\section*{How much does CCSDT(Q) for silane grow from cc-pVDZ to cc-pVTZ?}

\textbf{Question.} I treat closed-shell SiH$_4$ with the five Si core orbitals frozen. This leaves $o=4$ occupied spatial orbitals, with $v=29$ virtuals in cc-pVDZ and $v'=81$ in cc-pVTZ. I measure cost by the product of the label ranges in the costliest contraction. \emph{The following estimate is wrong; which line fails?}

With $N=o+v$, an iteration at level $n$ costs
\begin{equation}
C_n\propto N^{2n+2}, \tag{1}
\end{equation}
and a perturbative top level costs one power less. So a CCSDT iteration ($n=3$) grows as $N^8$ and the (Q) step ($n=4$) as $N^9$. Since $N$ rises from 33 to 85, they take 1940 and 4990 times longer.

\section*{Answer}

\textbf{Symptom.} The number of triples amplitudes, from Eq.~(2) below, grows by a factor of 22.3. Your iteration estimate therefore makes the work per amplitude grow by 86.7. But contracting a two-electron integral with $T_3$ to give a triples amplitude sums over two labels, which allows at most $(v'/v)^2=7.80$.

\textbf{Faulty line.} Eq.~(1) lets every label grow with $N$. The basis change leaves $o$ fixed, so the occupied labels do not grow.

\textbf{Mended derivation.} An $M_s$-conserving $n$-fold excitation moves $k$ alpha and $n-k$ beta electrons. Choosing the occupied and virtual strings for each spin gives
\begin{equation}
A_n=\sum_{k=0}^{n}\binom{o}{k}\binom{v}{k}\binom{o}{n-k}\binom{v}{n-k}, \tag{2}
\end{equation}
without spatial or spin-inversion symmetry. In cc-pVDZ there are 594384 triples and 9.37 × 10⁶ quadruples.

The two-body Hamiltonian lowers the excitation rank by at most two. The level-$n$ equation $\langle\Phi_n|e^{-T}He^{T}|\Phi_0\rangle=0$ therefore couples to nothing above $T_{n+2}$, and CC($n$) sets $T_{n+1}$ and $T_{n+2}$ to zero. For $n=3$, the contraction with two virtual sums is, in spin orbitals and up to permutations,
\begin{equation}
\tfrac12\sum_{ef}\langle ab\|ef\rangle\,t_{ijk}^{efc}. \tag{3}
\end{equation}
At level $n$ it has $n$ occupied and $n$ virtual free labels plus two virtual sums. Replacing a virtual sum by an occupied one lowers the cost, because $v>o$. Provided amplitude products are factorised through intermediates that cost no more, an iteration scales as
\begin{equation}
C_n\propto o^n v^{n+2}. \tag{4}
\end{equation}

The (Q) step builds $T_4$ once from the converged lower amplitudes, with canonical orbitals. Its terms of the type $\sum_e\langle ab\|ei\rangle t_{jkl}^{ecd}$ have one virtual sum. With the same proviso on products, a perturbative top level scales as
\begin{equation}
C_{(n)}\propto o^n v^{n+1}. \tag{5}
\end{equation}

For $m$ CCSDT iterations and prefactors $c_3,c_4$, both taken as independent of the basis, the leading cost is
\begin{equation}
C=m\,c_3\,o^3v^5+c_4\,o^4v^5,\qquad
\frac{C'}{C}=\left(\frac{v'}{v}\right)^5. \tag{6}
\end{equation}
Both parts grow by the same factor, 170.

\textbf{Size of the error.} Leaving cc-pVDZ for cc-pVTZ, your estimate overstates the growth of a CCSDT iteration by a factor of 11.4 and that of the (Q) step by 29.4. Within cc-pVDZ itself, reading $N^9$ as the label product of the (Q) step instead of $o^4v^5$ overstates it by a factor of 8840.

Replacing the powers of $N$ from Eq. (1) by the $v^5$ growth of Eq. (6) gives the comparison plotted here, with the cost relative to cc-pVDZ against the number of virtuals $v'$ at fixed $o=4$. All three curves start together at the cc-pVDZ value $v'=29$, and both of your estimates then pull steadily away from the $v^5$ curve on the way to cc-pVTZ, the vertical line.

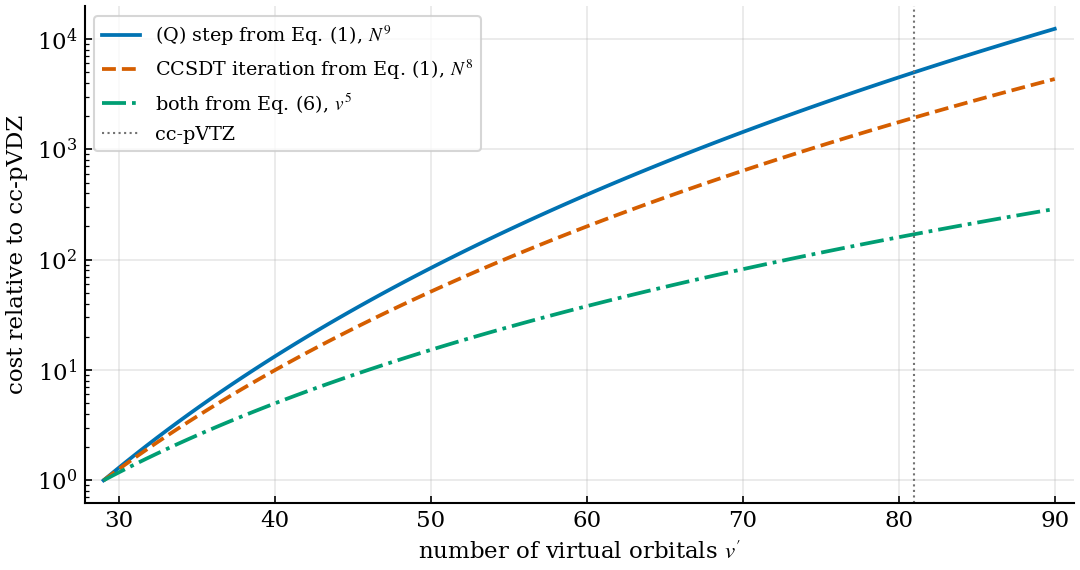

